Linear superposition in the ionic strength limit for a repulsive window

1. Premises and conventions

An etch undercuts a particle and opens a liquid gap h between it and the wafer. Model the particle as a sphere of radius R (surface 1) and the wafer as a plate (surface 2). A repulsive window is a range of h over which the net force on the sphere points away from the plate.

Units are SI. q is the elementary charge, k_B the Boltzmann constant, N_A the Avogadro constant, T the temperature and e = 2.718 the base of natural logarithms. ε is the absolute permittivity of the liquid. Positive forces and pressures repel. Potentials are measured from the bulk liquid. ψ₁ and ψ₂ are the potentials of the two surfaces when far apart, and they have like sign.

(i) The liquid is an ideal 1:1 electrolyte of ionic strength I, in moles per volume. Potentials are weak on the scale k_BT/q, and the Poisson–Boltzmann equation is linearised:

ψ″ = κ²ψ,   κ² = 2N_A q²I/(εk_BT).   (1)

(ii) R is large compared with h and 1/κ. The Derjaguin relation then gives the force on the sphere as 2πR times the interaction energy per area of two parallel plates at gap h.

(iii) The attraction is nonretarded. Its energy per area is −A/(12πh²), with a Hamaker constant A > 0 independent of h and κ.

(iv) The charges sit on the surfaces and the solids carry no field. The double layer and the attraction supply the whole force.

(v) Linear superposition: the potential in the gap is the sum of the potentials that each surface produces alone.

Premises (i) to (iv) are kept throughout. Premise (v) is the one examined.

2. The limit with superposition

Put parallel plates at z = 0 and z = h. Write x = κh and u = e^(−x). The general solution of (1) is

ψ(z) = a₁ e^(−κz) + a₂ e^(−κ(h−z)).   (2)

The pressure between the plates is the excess osmotic pressure of the ions minus the Maxwell stress εψ′²/2. The osmotic part is 2N_A I k_BT[cosh(qψ/k_BT) − 1], which to second order in ψ equals εκ²ψ²/2. Insert (2). The squared terms cancel and the cross term is independent of z:

P = (ε/2)(κ²ψ² − ψ′²) = 2εκ²a₁a₂u.   (3)

No boundary condition has been used so far. Premise (v) now sets a₁ = ψ₁ and a₂ = ψ₂ at every gap. The double-layer energy per area, W, is the integral of P from h to infinity, so W = 2εκψ₁ψ₂u. With (ii) and (iii) the force is

F = 4πεκRψ₁ψ₂ e^(−κh) − AR/(6h²).   (4)

Let Q = 12πh²W/A be the ratio of the double-layer force to the attraction. Net repulsion means Q > 1. The radius cancels, and

Q = (κ₀/κ) g₀(x),   g₀(x) = (e²/4) x² e^(−x),   κ₀ = 96πεψ₁ψ₂/(e²A).   (5)

The logarithmic derivative of g₀ is 2/x − 1. So g₀ has a single maximum, at x = 2, where g₀ = 1. Under (i) to (v) a window exists if and only if

κ < κ₀,   that is   I < I₀ = εk_BTκ₀²/(2N_A q²).   (6)

As κ falls through κ₀, the window opens at the gap h₀ = 2/κ₀.

Inequality (6) tests one solution, with the potentials that the surfaces have in that solution. To quote it as a limit on I, compare solutions at equal ψ₁ and ψ₂. That convention holds below.

3. Where superposition enters

It enters at one step: the choice of a₁ and a₂ in (3). To see what the choice implies, evaluate (2) at surface 1. By Gauss's law and (iv), the charge per area there is σ₁ = −εψ′(0). Hence

ψ(0) = a₁ + ua₂,   σ₁ = εκ(a₁ − ua₂).   (7)

For the isolated surface, u = 0, these are ψ₁ and εκψ₁.

Under (v), the approach of surface 2 shifts the potential of surface 1 by +uψ₂ and its charge by −εκuψ₂. Neither the potential nor the charge stays fixed. Superposition thus prescribes a response: each surface changes its charge by −εκ per unit rise in potential. A surface with any other response violates (v) at relative order u.

The overlap u vanishes at large x. But the limit (6) is decided at x = 2, where u = e⁻² = 0.135. This number contains no parameter of the system. Lowering A or raising the magnitudes of the potentials moves the threshold to a higher κ and a smaller gap, and leaves the overlap at threshold unchanged.

4. The double layer without superposition

Replace (v) by a charge law for each surface, linear in the shift of its potential ψ_s from the isolated value:

σᵢ = εκψᵢ − Cᵢ(ψ_s − ψᵢ),   Cᵢ ≥ 0,   i = 1, 2.   (8)

Cᵢ is the regulation capacitance per area. Cᵢ = 0 means constant charge, and Cᵢ → ∞ means constant potential.

Insert (7) into (8) and collect terms:

(εκ + C₁)a₁ = (εκ + C₁)ψ₁ + (εκ − C₁)ua₂.

Surface 2, with σ₂ = +εψ′(h), gives the same equation with the indexes exchanged. So

a₁ = ψ₁ + r₁ua₂,   a₂ = ψ₂ + r₂ua₁,   rᵢ = (εκ − Cᵢ)/(εκ + Cᵢ).   (9)

Read rᵢ as a reflection coefficient. The tail of surface 2 reaches surface 1 with amplitude ua₂, and the fraction r₁ of it is sent back. Three cases:

constant charge: r = +1;
Cᵢ = εκ: r = 0;
constant potential: r = −1.

By (9), superposition is the case r₁ = r₂ = 0.

Put ρ = r₁r₂ and solve the pair (9):

a₁ = (ψ₁ + r₁uψ₂)/(1 − ρu²),   a₂ = (ψ₂ + r₂uψ₁)/(1 − ρu²).   (10)

The denominator is positive at every gap h > 0, since |ρ| ≤ 1 and u < 1. From (7) and (9), the potential of surface 1 shifts by (1 + r₁)ua₂. That of surface 2 shifts by (1 + r₂)ua₁.

Equation (3) still holds and becomes

P = 2εκ²u[ψ₁ψ₂(1 + ρu²) + (r₁ψ₂² + r₂ψ₁²)u]/(1 − ρu²)².

Integrate from h to infinity, using dh = −du/(κu):

W = εκ[2ψ₁ψ₂u + (r₁ψ₂² + r₂ψ₁²)u²]/(1 − ρu²).   (11)

As a check, κu dW/du returns P, and W vanishes at u = 0.

The term in u is the superposition result. The term r₁ψ₂²u² is the field of the plate, reflected once by the sphere. It has crossed the gap twice and does not contain ψ₁. The term r₂ψ₁²u² is its counterpart. The denominator sums the repeated round trips as a geometric series in ρu².

5. The first correction to the limit

Define the potential ratio m and the reflection parameter b:

m = ψ₂/ψ₁,   b = (r₁m + r₂/m)/2.

Then W = 2εκψ₁ψ₂u(1 + bu)/(1 − ρu²), and (5) is replaced by

Q = (κ₀/κ) g(x),   g(x) = g₀(x)(1 + bu)/(1 − ρu²).   (12)

Let G be the maximum of g over x > 0, reached at x_c. Under (i) to (iv) and (8), a window exists if and only if

κ < κ_c = Gκ₀,   that is   I < I_c = G²I₀.   (13)

It opens at h_c = x_c/κ_c. When (13) is quoted as a limit, r₁ and r₂ are held fixed along with ψ₁ and ψ₂. Setting the derivative of ln g to zero gives the equation for x_c:

2/x = 1 + bu/(1 + bu) + 2ρu²/(1 − ρu²).   (14)

Now expand in r₁ and r₂ at fixed m. As both tend to zero, g tends uniformly to g₀, so the maximum stays near x = 2. Put

x = 2 + s,   δ = b/e²,   η = ρ/e⁴.

δ is of first order and η of second order. The shift s will turn out to be of first order. The three factors of g give, through second order,

ln g₀ = 2 ln(1 + s/2) − s ≈ −s²/4,
ln(1 + δe^(−s)) ≈ δ − δs − δ²/2,
−ln(1 − ηe^(−2s)) ≈ η.

Add them:

ln g ≈ δ − δs − s²/4 − δ²/2 + η.   (15)

The maximum over s lies at s = −2δ. There ln G ≈ δ + δ²/2 + η. Exponentiate:

κ_c/κ₀ = 1 + δ + (δ² + η) + terms of third order,

δ = (r₁ψ₂² + r₂ψ₁²)/(2e²ψ₁ψ₂).   (16)

The first correction is δ. It equals the relative change of W at the old gap x = 2, taken to first order. The displacement of the maximum contributes at second order, because g₀ is stationary at x = 2. The bracket δ² + η is the leading error of the first-order formula.

To first order the other threshold quantities are

I_c ≈ I₀(1 + 2δ),   x_c ≈ 2(1 − δ),   h_c ≈ h₀(1 − 2δ).   (17)

The gap receives one factor 1 − δ from x_c and another from 1/κ_c. A negative δ lowers the tolerable ionic strength and moves the opening of the window outward. A positive δ does the reverse.

6. Sign, bounds and unequal potentials

In δ, each reflection coefficient is weighted by the square of the potential of the other surface. For m > 1 the response of the weakly charged sphere therefore counts m² times as much as that of the plate.

Since |rᵢ| ≤ 1,

|δ| ≤ (m + 1/m)/(2e²).

For equal potentials this bound is 13.5 %. It grows as the potentials become unequal.

Bounds on the full limit follow from (11). Differentiate at fixed gap and use (10):

∂W/∂r₁ = εκu²a₂² ≥ 0,   ∂W/∂r₂ = εκu²a₁² ≥ 0.   (18)

Raising either coefficient cannot lower Q at any gap, so it cannot lower G. For any charge law of the form (8), κ_c lies between its value for two surfaces at constant potential and its value for two surfaces at constant charge. The superposition value κ₀ lies in the same interval.

The expansion (16) needs |δ| ≪ 1. For large m this means |r₁|m ≪ 2e², and the condition is lost as ψ₁ → 0 at fixed r₁ ≠ 0. Treat that end directly from (11). With ψ₁ = 0 and r₂ = 0, the energy is W = εκr₁ψ₂²u², and

Q = 12πεr₁ψ₂² x² e^(−2x)/(Aκ).

For r₁ > 0 the maximum is at x = 1. A window then exists for κ < 12πεr₁ψ₂²/(e²A) and opens at the gap 1/κ. Superposition gives κ₀ = 0 for this neutral sphere, so here the reflected field supplies the whole repulsion.

7. Reflection coefficients from surface sites

A value of δ needs a model of the surface charge. Assume two kinds of site. Acid sites become negative by losing a proton. Basic sites become positive by gaining one. Assume that a small fraction of each kind is ionised, that the sites feel the potential ψ_s, and that they stay in equilibrium with the bulk liquid as the gap changes.

The proton concentration at the surface carries the Boltzmann factor exp(−qψ_s/k_BT). By mass action, the positive charge is proportional to this factor and the negative charge to its inverse. Let σ₊ and σ₋ be their magnitudes on the isolated surface. Then

σ = σ₊ exp[−q(ψ_s − ψᵢ)/k_BT] − σ₋ exp[q(ψ_s − ψᵢ)/k_BT].

For shifts small compared with k_BT/q this takes the form (8), with

Cᵢ = q(σ₊ + σ₋)/k_BT.

The capacitance counts the sum of the two charges, whereas the potential is set by their difference. For a negative surface, σ₋ − σ₊ = εκ|ψᵢ|. Define the reduced potential yᵢ = q|ψᵢ|/k_BT and the compensation fᵢ = σ₊/σ₋, with 0 ≤ fᵢ < 1. Then

Cᵢ/(εκ) = yᵢ(1 + fᵢ)/(1 − fᵢ).   (19)

By (9), rᵢ depends on yᵢ and fᵢ alone, so holding ψᵢ and fᵢ fixed holds rᵢ fixed, as (13) requires.

A surface with acid sites alone and yᵢ < 1 has rᵢ > 0. The coefficient turns negative when fᵢ exceeds (1 − yᵢ)/(1 + yᵢ). A weak potential can thus go with either sign of r: positive if the surface has few charges, negative if it has many that nearly cancel.

8. Size for a model nitride particle on oxide in dilute ammonia

Take T = 298 K. The following are assumed parameters of a model system, and every result below is the model's.

Liquid: relative permittivity 78.
Attraction across the liquid: A = 2 × 10⁻²⁰ J.
Nitride-like sphere: ψ₁ = −5 mV, acid and basic sites, f₁ = 0.9.
Oxide-like plate: ψ₂ = −20 mV, acid sites alone, f₂ = 0.

With superposition, (5) and (6) give

1/κ₀ = 7.10 nm,   h₀ = 14.2 nm,   I₀ = 1.83 mol/m³.

One mol/m³ is one mmol/L.

The reduced potentials are y₁ = 0.195 and y₂ = 0.779. Equation (19) gives C₁/(εκ) = 3.70 and C₂/(εκ) = 0.779. Hence r₁ = −0.574 and r₂ = 0.124.

With m = 4.0, the sphere contributes r₁m/2 = -1.149 to b, and the plate contributes r₂/(2m) = 0.016. The sphere sets the sign. The sum is b = -1.133, so

δ = −0.153.

To first order, dropping superposition lowers the limit on κ by 15 % and the limit on I by 31 %. The second-order term of (16) is δ² + η = 0.022.

Solving (14) numerically gives x_c = 2.30 and G = 0.868. Then

I_c = 1.37 mol/m³,   h_c = 18.8 nm.

The full reduction of the ionic strength limit is 25 %, so the first-order term overstates it. The first-order gap from (17) is 18.5 nm. At h_c the potentials of sphere and plate are shifted in magnitude by 0.033 and 0.017 times k_BT/q. Both shifts are small, as the linearisation in section 7 requires.

The table keeps ψ₁, ψ₂ and A and varies the response of the surfaces. It includes a second assumed compensation, f₁ = 0.5. The three middle columns give κ_c/κ₀ from (16) to first order, from (16) to second order, and in full from (14).

Case | δ | first order | second order | full | I_c/I₀
both at constant potential | -0.288 | 0.712 | 0.813 | 0.788 | 0.62
sites, f₁ = 0.9 | -0.153 | 0.847 | 0.869 | 0.868 | 0.75
superposition | 0 | 1 | 1 | 1 | 1
sites, f₁ = 0.5 | 0.073 | 1.073 | 1.079 | 1.079 | 1.17
both at constant charge | 0.288 | 1.288 | 1.389 | 1.451 | 2.11

By (18), the first and last rows bound all responses of the form (8). They differ in I_c by a factor of 3.4. That is the range left open when the two isolated potentials and A are known and the charge laws are not.

The first correction vanishes when r₁ = −r₂/m². By (19) this happens at f₁ = 0.68. Below that compensation δ is positive, and above it δ is negative.

9. Ammonia concentration and undercut gap

Let the ions come from NH₃ + H₂O ⇌ NH₄⁺ + OH⁻ alone, with an assumed base constant K_b = 0.02 mol/m³. Then I = [NH₄⁺] = [OH⁻], and mass action gives [NH₃] = I²/K_b. The total ammonia concentration is

c = I + I²/K_b.   (20)

Keep the potentials and compensations of the model, with f₁ = 0.9, at every c. The limit I₀ corresponds to c = 168 mol/m³, and the corrected limit I_c to c = 95.9 mol/m³. For I ≫ K_b, c varies as I² and hence as κ⁴. The factor G therefore enters the ammonia limit nearly as G⁴ = 0.57.

Between these two concentrations the criteria disagree. At c = 120 mol/m³, (20) gives I = 1.54 mol/m³. Superposition puts the maximum of Q at κ₀/κ = 1.09, above 1, and predicts a window. The corrected maximum is Gκ₀/κ = 0.945, below 1, so the force attracts at every gap.

Below both limits a window exists on either treatment, and the correction moves its edges. The undercut has to bring the gap to the inner edge before the force repels. With superposition that edge is the root x₁ < 2 of g₀(x) = κ/κ₀. Without it, the edge obeys g(x) = κ/κ₀. Expand ln g about x₁ to first order in b and in the shift Δx, and drop the term ρe^(−2x₁) that comes from the denominator of (12):

(2/x₁ − 1)Δx + b e^(−x₁) = 0,

Δx = −b x₁ e^(−x₁)/(2 − x₁).   (21)

This needs |Δx| small compared with both x₁ and 2 − x₁, and |ρ|e^(−x₁) small compared with |b|. The overlap that enters is e^(−x₁), which is larger than the threshold overlap e⁻². For b < 0 the inner edge moves outward.

At c = 10 mol/m³ the model has I = 0.437 mol/m³ and 1/κ = 14.5 nm. Superposition puts the inner edge at x₁ = 0.748, a gap of 10.8 nm. The first correction (21) moves it to 15.5 nm. The full function (12) puts it at 16.6 nm. In this model the undercut must open a gap 53 % wider than superposition predicts.

The reduced gap x = κh is varied in the plot, which shows g(x) from (12) at m = 4.0 for superposition, for the site model with f₁ = 0.9, and for the two bounding responses. A window spans the gaps at which a curve lies above the horizontal line κ/κ₀. At c = 120 mol/m³ the superposition curve crosses that line while the site curve stays below it; at c = 10 mol/m³ both cross, and the inner edge moves from x = 0.748 with superposition to x = 1.15 with sites.

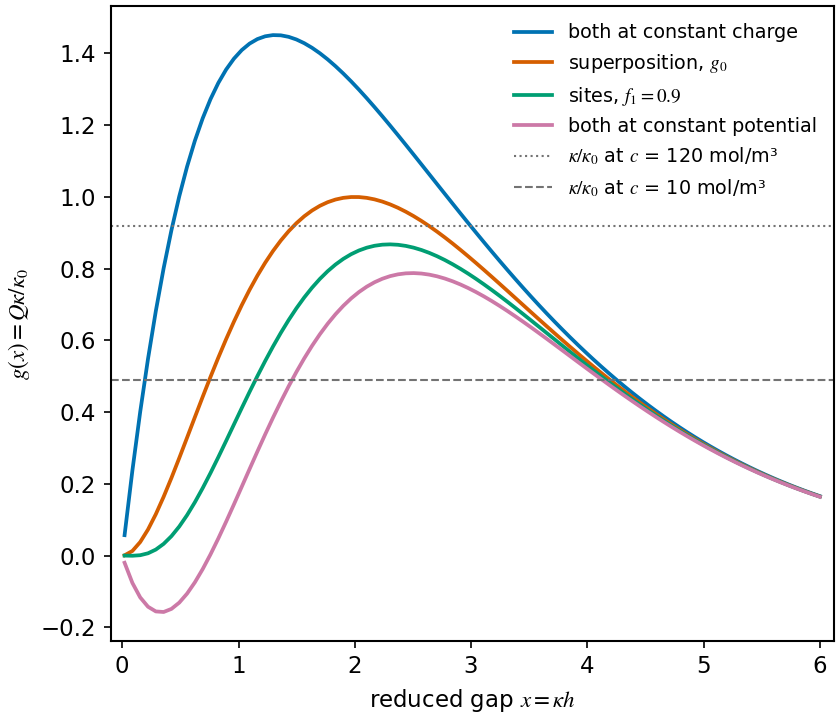

